# How rough can two oxide surfaces be and still bond completely?

Two wafers carrying deposited oxide are brought together with no applied load. The surfaces are self-affine with Hurst exponent 0.8, and I know the work of adhesion $W$ that they would have if they were flat. Closing the gaps between the bumps has to cost elastic energy. How do I get from the roughness spectrum to a condition for complete bonding, and is an rms height enough to state it?

## Answer

Full elastic contact leaves an effective work of adhesion

$$W_{\rm eff}=W-\frac{E^*}{4}\int q\,C(q)\,d^2q ,$$

where $C(q)$ is the spectrum of the combined roughness, normalized so that its integral over $d^2q$ is the mean-square height, and $E^*$ is the contact modulus defined below. For complete closure to be energetically favourable, $W_{\rm eff}$ must be positive. Because of the factor $q$ in the integral, you need a mean wavenumber of the roughness as well as its rms height.

### Premises

1. Each body is a homogeneous, isotropic, linearly elastic half-space with Young's modulus $E_i$ and Poisson's ratio $\nu_i$ ($i=1,2$). The bodies are free of stress when apart.
2. Surface slopes are small compared with 1. Boundary conditions are applied on the mean plane, and areas are measured in that plane.
3. The interface transmits normal stress of either sign and no shear stress.
4. Adhesion has zero range. Each unit of area in contact lowers the energy by the same amount $W>0$.
5. There is no external load.
6. The roughness is a statistically homogeneous, isotropic random field. It is described in a periodic square cell of area $A$, whose side is much longer than the longest roughness wavelength.

### Step 1: One half-space under a sinusoidal pressure

Let the body fill $z>0$, and apply the pressure $p=p_0\cos qx$ at $z=0$, with $q>0$. Pressure is positive in compression, the stresses $\sigma_{jk}$ are positive in tension, and the surface displacement $u$ is positive into the body.

Nothing depends on $y$, so this is a plane-strain problem. The equilibrium equations are satisfied by writing the stresses in terms of an Airy function $\phi$:

$$\sigma_{xx}=\partial_z^2\phi,\qquad \sigma_{zz}=\partial_x^2\phi,\qquad \sigma_{xz}=-\partial_x\partial_z\phi .$$

Compatibility of the strains requires $\nabla^4\phi=0$. The solution that varies as $\cos qx$ and decays with depth is

$$\phi=(a+bz)\,e^{-qz}\cos qx .$$

The condition $\sigma_{zz}=-p$ at the surface gives $a=p_0/q^2$, and the condition $\sigma_{xz}=0$ there gives $b=qa$. Differentiating,

$$\begin{aligned}
\sigma_{xx}&=-p_0(1-qz)\,e^{-qz}\cos qx,\\
\sigma_{zz}&=-p_0(1+qz)\,e^{-qz}\cos qx,\\
\sigma_{xz}&=-p_0\,qz\,e^{-qz}\sin qx .
\end{aligned}$$

Hooke's law in plane strain then gives the normal strain:

$$\varepsilon_{zz}=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{zz}-\nu\sigma_{xx}\right]=-\frac{1+\nu}{E}\,p_0\,(1-2\nu+qz)\,e^{-qz}\cos qx .$$

The displacement vanishes at infinite depth, so its surface value is minus the integral of this strain. Using $\int_0^\infty e^{-qz}dz=\int_0^\infty qz\,e^{-qz}dz=1/q$,

$$u=-\int_0^\infty\varepsilon_{zz}\,dz=\frac{2(1-\nu^2)}{Eq}\,p_0\cos qx . \tag{1}$$

Since the body is homogeneous and isotropic, the same ratio of displacement to pressure holds for a wave of any phase and any direction in the plane.

### Step 2: The pressure that closes the gap

Measure each surface height $h_i(\mathbf x)$ from its own mean plane, positive towards the other body. The combined roughness is $h=h_1+h_2$. Expand it as

$$h(\mathbf x)=\sum_{\mathbf q\ne0}h_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf x},\qquad h_{-\mathbf q}=h_{\mathbf q}^*,\qquad q=|\mathbf q| ,$$

and expand the pressure and the displacements in the same way. The pressure has no $\mathbf q=0$ term because there is no external load.

By Newton's third law both bodies carry the same pressure. Applying (1) to each and adding the displacements,

$$(u_1+u_2)_{\mathbf q}=\frac{2p_{\mathbf q}}{E^*q},\qquad \frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2} . \tag{2}$$

If $d$ is the distance between the mean planes of the deformed surfaces, the local gap is

$$g=d-h+u_1+u_2 .$$

Complete contact means $g=0$ at every point. Averaging this condition over the cell gives $d=0$, and what remains is $u_1+u_2=h$. Equation (2) then fixes the pressure:

$$p_{\mathbf q}=\frac{E^*q}{2}\,h_{\mathbf q} . \tag{3}$$

This pressure has zero mean, so it is compressive in some places and tensile in others, as premise 3 allows.

### Step 3: The stored elastic energy

Raise the pressure from zero to its final value as $t\,p(\mathbf x)$, with $t$ going from 0 to 1. By linearity the summed displacement is $t\,h(\mathbf x)$. The work done on the two bodies is stored as elastic energy:

$$U_{\rm el}=\int_0^1 t\,dt\int_A p\,h\,d^2x=\frac12\int_A p\,h\,d^2x .$$

The Fourier modes are orthogonal over the cell, so Parseval's theorem and (3) give

$$\frac{U_{\rm el}}{A}=\frac12\sum_{\mathbf q}p_{\mathbf q}h_{\mathbf q}^*=\frac{E^*}{4}\sum_{\mathbf q}q\,|h_{\mathbf q}|^2 . \tag{4}$$

### Step 4: From the sum to the spectrum

Let angle brackets denote the ensemble average, and define

$$C(q)=\frac{A}{(2\pi)^2}\left\langle|h_{\mathbf q}|^2\right\rangle .$$

By isotropy, $C$ is independent of the direction of $\mathbf q$. Each mode occupies an area $(2\pi)^2/A$ of the wavevector plane, so for a large cell $\sum_{\mathbf q}$ becomes $A(2\pi)^{-2}\int d^2q$. The mean-square height is therefore

$$h_{\rm rms}^2=\sum_{\mathbf q}\left\langle|h_{\mathbf q}|^2\right\rangle=\int C(q)\,d^2q ,$$

which is the normalization stated at the start. If the two surfaces are statistically independent, the cross terms in $\langle|h_{1\mathbf q}+h_{2\mathbf q}|^2\rangle$ vanish and $C=C_1+C_2$.

The same replacement in (4), with $d^2q=2\pi q\,dq$ after the angular integration, gives the mean elastic energy per unit area:

$$w_{\rm el}=\frac{\langle U_{\rm el}\rangle}{A}=\frac{E^*}{4}\int q\,C(q)\,d^2q=\frac{\pi E^*}{2}\int_0^\infty q^2C(q)\,dq . \tag{5}$$

### Step 5: The energy balance

Take the separated, unstressed bodies as the zero of energy. Full contact gains $W$ and costs $w_{\rm el}$ per unit area, and no external force does work. The mean energy per unit area of the closed state is thus $w_{\rm el}-W=-W_{\rm eff}$, with

$$\boxed{W_{\rm eff}=W-\frac{E^*}{4}\int q\,C(q)\,d^2q} \tag{6}$$

If $W_{\rm eff}<0$, separating the bodies lowers the energy, so the closed state cannot be the energy minimum. If $W_{\rm eff}=0$, closing gains nothing. Hence **$W_{\rm eff}>0$ is necessary for full closure to be energetically favourable** under premises 1 to 6.

To be the state of lowest energy, full contact must also lie below every state of partial contact. Those states do not enter (6), so the argument establishes necessity and leaves sufficiency open.

To express the condition as a height, define the mean wavenumber

$$\bar q=\frac{\int q\,C(q)\,d^2q}{\int C(q)\,d^2q} .$$

Then $w_{\rm el}=E^*\bar q\,h_{\rm rms}^2/4$, and (6) becomes

$$W_{\rm eff}=W\left(1-\frac{h_{\rm rms}^2}{h_c^2}\right),\qquad h_c=\sqrt{\frac{4W}{E^*\bar q}} . \tag{7}$$

The necessary condition is $h_{\rm rms}<h_c$. Stretching a surface laterally by a factor $k$ leaves $h_{\rm rms}$ unchanged, divides $\bar q$ by $k$ and multiplies $h_c$ by $\sqrt k$. Two surfaces with the same rms height can therefore lie on opposite sides of the limit.

### Step 6: A self-affine spectrum

For a Hurst exponent $0<H<1$, take

$$C(q)=C_0\left(\frac{q}{q_0}\right)^{-2(1+H)}\quad\text{for }q_0\le q\le q_1 ,$$

and $C=0$ outside this band. With $s=q/q_0$ and $\zeta=q_1/q_0>1$, the two integrals that make up $\bar q$ are

$$\int C\,d^2q=2\pi C_0q_0^2\int_1^\zeta s^{-1-2H}ds=\pi C_0q_0^2\,\frac{1-\zeta^{-2H}}{H},$$

$$\int q\,C\,d^2q=2\pi C_0q_0^3\int_1^\zeta s^{-2H}ds=2\pi C_0q_0^3\,\frac{1-\zeta^{1-2H}}{2H-1} ,$$

the second for $H\ne1/2$. Their ratio is

$$\bar q=q_0f,\qquad f=\frac{2H}{2H-1}\,\frac{1-\zeta^{1-2H}}{1-\zeta^{-2H}} . \tag{8}$$

At $H=1/2$ the second integral over $s$ is $\ln\zeta$, and $f=\ln\zeta/(1-1/\zeta)$.

For $H>1/2$, $f$ tends to the finite value $2H/(2H-1)$ as $\zeta$ grows, so the long-wavelength end of the band sets the scale of $\bar q$. For $H<1/2$, $f$ grows as $\zeta^{1-2H}$, so extending the band to shorter wavelengths at fixed $q_0$ drives $h_c$ towards zero.

Premise 2 is checked with the mean-square slope. A gradient multiplies each Fourier amplitude by $i\mathbf q$, so

$$m^2=\left\langle|\nabla h|^2\right\rangle=\int q^2C\,d^2q=h_{\rm rms}^2\,q_0^2\,\frac{H}{1-H}\,\frac{\zeta^{2-2H}-1}{1-\zeta^{-2H}} . \tag{9}$$

At fixed $h_{\rm rms}$ and $q_0$, this grows without bound with $\zeta$. The small-slope premise therefore requires a finite upper cutoff $q_1$, even when the energy integral converges without one.

### Numerical illustration

Take two model oxides, each treated as a half-space, with statistically independent surfaces that have the same spectrum and $H$ = 0.8. The following parameters are assumed, so the results belong to this model:

- Young's modulus $E$ = 70 GPa and Poisson's ratio $\nu$ = 0.2 for both bodies;
- work of adhesion $W$ = 0.1 J/m²;
- longest wavelength $2\pi/q_0$ = 200 nm and shortest wavelength $2\pi/q_1$ = 10 nm.

Equation (2) gives $E^*=E/[2(1-\nu^2)]$ = 36.5 GPa. The band has $q_0$ = 0.0314 nm⁻¹ and $\zeta$ = 20, so (8) gives $f$ = 2.24 and $\bar q$ = 0.0705 nm⁻¹.

If each surface has rms height $h_s$, adding the two spectra gives $h_{\rm rms}=\sqrt2\,h_s$. Equations (5) and (6) then yield:

| $h_s$ (nm) | $h_{\rm rms}$ (nm) | $w_{\rm el}$ (J/m²) | $W_{\rm eff}$ (J/m²) |
|---|---|---|---|
| 0.1 | 0.141 | 0.0128 | 0.0872 |
| 0.2 | 0.283 | 0.0514 | 0.0486 |
| 0.3 | 0.424 | 0.116 | −0.0156 |

The first two pairs of surfaces meet the necessary condition. For the third, full closure costs more elastic energy than adhesion supplies.

By (7), $W_{\rm eff}$ changes sign at a combined rms height $h_c$ = 0.395 nm. At that height (9) gives an rms slope of 0.0379, which is small compared with 1, as premise 2 requires. Complete bonding of these model oxides can be energetically favourable only if the rms roughness of each surface is below $h_c/\sqrt2$ = **0.279 nm**.

The zero crossing of $W_{\rm eff}$, plotted against $h_s$, moves from 0.197 nm through 0.279 nm to 0.395 nm as the surfaces are stretched laterally by $k=1/2$, 1 and 2, with $W$, $E^*$, $H$ and $\zeta$ held at the values above. The pair with $h_s$ = 0.3 nm, which fails the necessary condition in the table, would meet it at the same rms height if all its wavelengths were doubled.

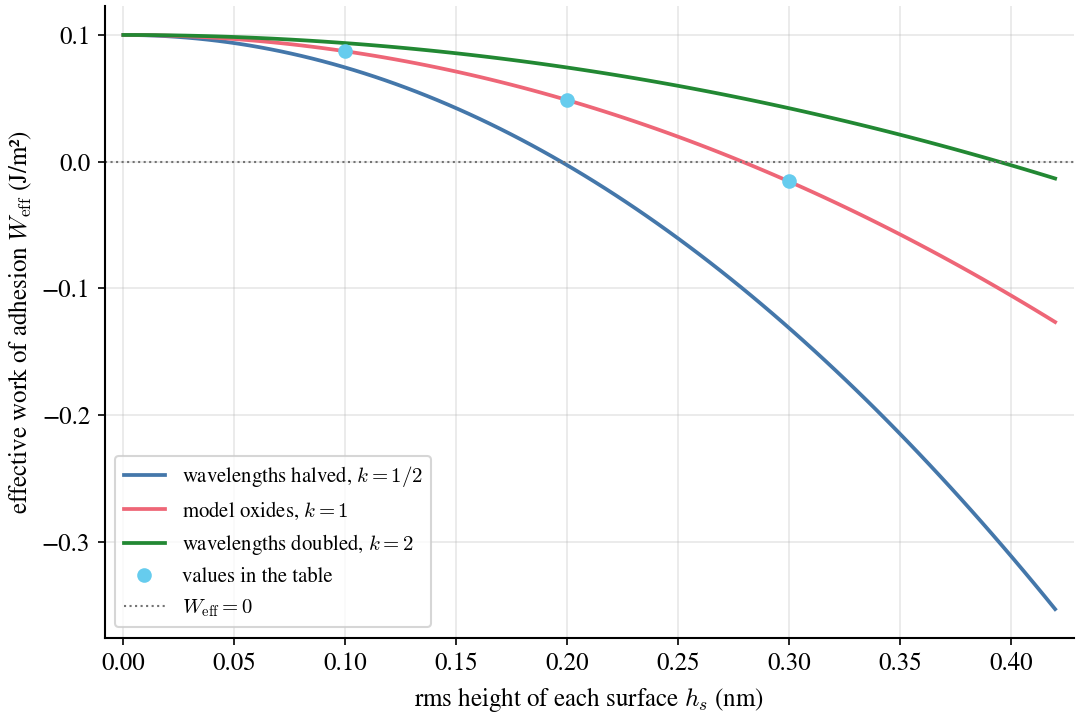

